## Boron enhancement of hydrogen-limited silicon growth

Silane brings hydrogen to a growing silicon surface, and growth needs sites that this hydrogen has left. The following model describes how boron speeds up growth by easing the departure of hydrogen.

**Premises and conventions.**

- A *site* is a pair of neighbouring surface bonds. It is either free or filled with one pair of hydrogen atoms. The number of sites per area, $n_s$, stays constant during growth.
- A silane molecule adsorbs at a free site with frequency $a$, the same for every kind of site. Its silicon atom joins the film and its four hydrogen atoms become two pairs. These pairs are distributed over free sites at random.
- A filled site loses its pair as H$_2$ in a first-order step. Readsorption of H$_2$, and hydrogen and film volume supplied by the boron source, are left out.
- A fraction $x$ of the sites, with $0<x<1$, is modified by boron. Index 0 marks ordinary sites and index 1 boron-modified sites. With equal prefactors $\nu$ and a barrier lowered by $\Delta E>0$,
$$k_0=\nu e^{-E_0/k_{\mathrm B}T},\qquad k_1=b\,k_0,\qquad b=e^{\Delta E/k_{\mathrm B}T}.$$
- $\theta$ is the filled fraction of a kind of site, and $r$ is the number of silicon atoms incorporated per site and time. The growth rate is $R=r\,n_s/n_{\mathrm{Si}}$, where $n_{\mathrm{Si}}$ is the atomic density of the film. $R_0$ and $r_0$ belong to the surface without boron.

### Problem 1: The hydrogen balance without boron

Find the steady coverage and the growth rate of the undoped surface. Identify the two limits of growth.

**Solution.** Each adsorbed silane delivers two hydrogen pairs, and each desorption event removes one. In the steady state

$$2a(1-\theta)=k_0\theta .$$

With the ratio $s=k_0/(2a)$ this gives

$$\theta=\frac{1}{1+s},\qquad r_0=a(1-\theta)=\frac{a k_0}{2a+k_0}=\frac{k_0}{2(1+s)} .$$

For $s\to0$ the surface is saturated with hydrogen and $r_0\to k_0/2$: desorption sets the rate. The factor 1/2 counts the two H$_2$ molecules that must leave per silicon atom. For $s\to\infty$ the surface is bare and $r_0\to a$: silane adsorption sets the rate.

### Problem 2: Fast hydrogen exchange

Let hydrogen pairs bind equally strongly at both kinds of site, so that the lower barrier at a boron site comes from a lower transition state. A pair hops to free sites anywhere on the surface with a frequency $h$ times the fraction of sites that are free. Show that fast exchange gives both kinds the same coverage.

**Solution.** Per ordinary site, the net loss to boron sites is

$$hx\left[\theta_0(1-\theta_1)-\theta_1(1-\theta_0)\right]=hx(\theta_0-\theta_1),$$

because the products $\theta_0\theta_1$ cancel. Per boron site, the corresponding gain is $h(1-x)(\theta_0-\theta_1)$. The steady balances are therefore

$$2a(1-\theta_0)-k_0\theta_0-hx(\theta_0-\theta_1)=0,$$
$$2a(1-\theta_1)-k_1\theta_1+h(1-x)(\theta_0-\theta_1)=0 .$$

Subtracting the second from the first gives

$$\theta_0-\theta_1=\frac{k_1\theta_1-k_0\theta_0}{h+2a}.$$

Both coverages lie between 0 and 1 and $k_1>k_0$, so $|\theta_0-\theta_1|\le k_1/(h+2a)$. The difference vanishes as $h/k_1\to\infty$. Fast exchange thus means $h\gg k_1$, and one coverage $\theta$ then describes the whole surface.

### Problem 3: The enhancement law

Use the common coverage to find $R/R_0$, first for any $s$ and then near hydrogen saturation.

**Solution.** Weighting the two balances by $1-x$ and $x$ and adding them removes the exchange terms:

$$2a(1-\theta)=\left[(1-x)k_0+xk_1\right]\theta=m k_0\theta,\qquad m=1+x(b-1).$$

This is the balance of Problem 1 with $k_0$ replaced by $mk_0$. Hence

$$r=\frac{mk_0}{2(1+ms)},\qquad \frac{R}{R_0}=\frac{m(1+s)}{1+ms}=1+\frac{x(b-1)}{1+ms}.$$

Near saturation, $ms\ll1$, this becomes

$$\boxed{\frac{R}{R_0}=m=1+x\left[e^{\Delta E/k_{\mathrm B}T}-1\right]}$$

The excess over 1 is multiplied by $1/(1+ms)$ when saturation is incomplete. For $s\to\infty$ the excess vanishes: both surfaces then incorporate silicon at the same adsorption frequency $a$.

### Problem 4: Weaker binding at the boron sites

Now let the whole barrier reduction come from weaker binding: a hydrogen pair at a boron site lies higher in energy by $\Delta E$, with equal partition functions otherwise. Pairs do not interact, apart from the rule of one pair per site. Find $R/R_0$ under fast exchange and the condition for the boxed law.

**Solution.** Exchange equilibrium no longer equalises the coverages. It requires

$$\frac{(1-\theta_1)/\theta_1}{(1-\theta_0)/\theta_0}=e^{\Delta E/k_{\mathrm B}T}=b .$$

Write $u=(1-\theta_0)/\theta_0$. Then $\theta_0=1/(1+u)$ and $\theta_1=1/(1+bu)$, and the total hydrogen balance, divided by $2a$, reads

$$(1-x)\frac{u}{1+u}+x\frac{bu}{1+bu}=s\left[\frac{1-x}{1+u}+\frac{xb}{1+bu}\right].$$

The left side rises with $u$ and the right side falls, so there is one solution. Inserting $u=s$ makes the two sides equal term by term. Each kind of site therefore balances its own supply and desorption, with no net exchange between the kinds. The growth rate follows from the desorbed hydrogen:

$$r=\frac{k_0}{2}\left[\frac{1-x}{1+s}+\frac{xb}{1+bs}\right],\qquad
\frac{R}{R_0}=1+\frac{x(b-1)}{1+bs}.$$

The boxed law returns for $bs\ll1$. This condition is stricter than $ms\ll1$, because $b-m=(1-x)(b-1)>0$. It says that the boron sites themselves must be nearly full; a nearly full ordinary surface does not suffice.

### Problem 5: The effect of heating

Keep $x$, $\Delta E$ and $a$ independent of temperature, and let $E_0>\Delta E$. Show that the enhancement fades on heating, and find the apparent activation energy of saturated growth.

**Solution.** In the saturated law,

$$\frac{dm}{dT}=-\frac{x\,\Delta E}{k_{\mathrm B}T^2}\,e^{\Delta E/k_{\mathrm B}T}<0 .$$

Incomplete saturation adds to this decline. The denominators in Problems 3 and 4 contain

$$ms=\frac{(1-x)k_0+xk_1}{2a},\qquad bs=\frac{k_1}{2a}.$$

Both grow with temperature, since $k_0$ and $k_1$ have the positive barriers $E_0$ and $E_0-\Delta E$. The numerator $x(b-1)$ falls while the denominator rises, so the excess falls in both binding cases.

For saturated growth $R\propto mk_0$. With $\beta=1/(k_{\mathrm B}T)$,

$$E_{\mathrm{app}}=-\frac{d\ln(mk_0)}{d\beta}=E_0-w\,\Delta E,\qquad w=\frac{xb}{m}.$$

Here $w$ is the share of hydrogen that leaves through boron sites. The apparent barrier is thus lowered by $\Delta E$ times this share.

### Problem 6: Boron-doped polysilicon at 560 °C

Apply the results to a model polysilicon surface whose grains are represented by one average set of sites. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| boron-modified fraction $x$ | 0.02 |
| barrier reduction $\Delta E$ | 0.25 eV |
| ordinary barrier $E_0$ | 2.5 eV |
| prefactor $\nu$ | 10¹⁵ s$^{-1}$ |
| silane adsorption frequency $a$ | 200 s$^{-1}$ |
| site density $n_s$ | 3 × 10¹⁴ cm$^{-2}$ |
| film atomic density $n_{\mathrm{Si}}$ | 5 × 10²² cm$^{-3}$ |

Find the enhancement, the growth rates and the time for a film of 200 nm. Then compare with 650 °C and 750 °C at the same $a$ and $x$.

**Solution.** The absolute temperature is 833.15 K. The ratio of desorption frequencies is $b=$ 32.5, and the saturated law gives

$$\frac{R}{R_0}=1+x(b-1),$$

which equals 1.63.

The saturation conditions are checked next. The ordinary desorption frequency is $k_0=$ 0.754 s$^{-1}$, so $s=$ 0.00188. This gives $ms=$ 0.00307 and $bs=$ 0.0613. With equal binding, the ratio is 1.63; with binding weakened by the full $\Delta E$, it is 1.59. In the second case incomplete filling removes 5.78 percent of the saturated excess.

The undoped model film grows by 1.35 nm in one minute. The doped film grows by 2.21 nm in the same time with equal binding and by 2.16 nm with weakened binding. With equal binding, the deposition time for 200 nm falls from 148 minutes without boron to 90.7 minutes with it.

The boron sites carry the share $w=$ 0.399 of the desorption in the saturated law. The apparent activation energy is then 2.40 eV, compared with 2.5 eV for the undoped saturated surface.

Repeating the calculation at the higher temperatures gives:

| Temperature (°C) | $s$ | Saturated law $m$ | $R/R_0$, equal binding | $R/R_0$, weakened binding |
|---|---|---|---|---|
| 560 | 0.00188 | 1.63 | 1.63 | 1.59 |
| 650 | 0.0562 | 1.44 | 1.41 | 1.19 |
| 750 | 1.21 | 1.32 | 1.12 | 1.01 |

The column for $m$ shows the fading caused by the Boltzmann factor alone. The last two columns fall further because heating empties the surface of hydrogen and moves control of the rate towards silane adsorption. These values belong to the model with its assumed parameters; the boxed law at 560 °C rests on equal prefactors and nearly full sites of both kinds.

The enhancement $R/R_0$ is plotted against temperature for the saturated law and both binding cases, with $x=$ 0.02, $\Delta E=$ 0.25 eV, $E_0=$ 2.5 eV, $\nu=$ 10¹⁵ s$^{-1}$ and $a=$ 200 s$^{-1}$ held fixed. The three curves nearly coincide at the cool end. On heating, the curve for weakened binding leaves the saturated law first and the one for equal binding follows; both approach 1, while the saturated law declines only slowly.

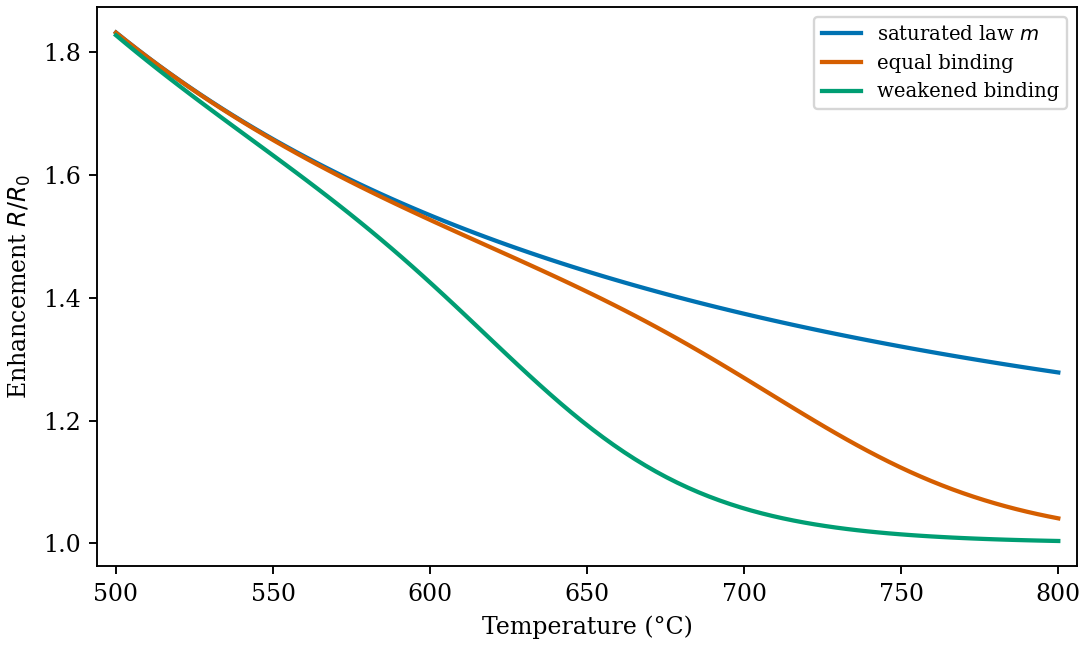

